A single electron is bound to a point nucleus of charge $Z$. Its radial density $D(r)$, the probability per unit radius, follows a power law close to the nucleus. For s states the Dirac equation gives

$$D\propto r^{2\gamma},\qquad \gamma=\sqrt{1-(Z/137)^2}.$$

The figure shows the local power of $D$ at each distance.

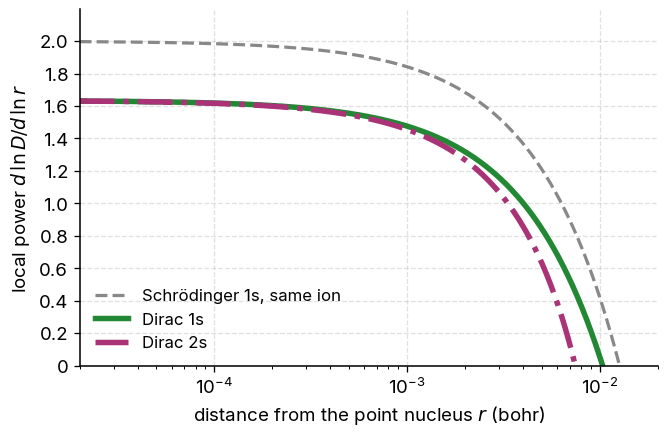

All three curves belong to the same ion. What is $Z$?

**A.** 59  **B.** 79  **C.** 97  **D.** 112

**Answer: B.** At the far left the green and magenta curves merge and flatten, because the limiting power depends on $Z$ but not on the level. Their common height is $2\gamma\approx1.63$, so $\gamma\approx0.815$ and $Z\approx137\sqrt{1-0.815^2}\approx79$. The grey curve gives an independent check: a Schrödinger 1s density peaks at $r=1/Z$, where its local power is zero.

- **A** comes from dropping the square root in $\gamma$. A charge of 59 would put the plateau near 1.8.
- **C** comes from applying $r=1/Z$ to the green curve's zero. The Dirac 1s density peaks closer in, at $\gamma/Z$.
- **D** comes from setting $Z/137$ equal to $\gamma$ itself. The plateau would then lie near 1.15.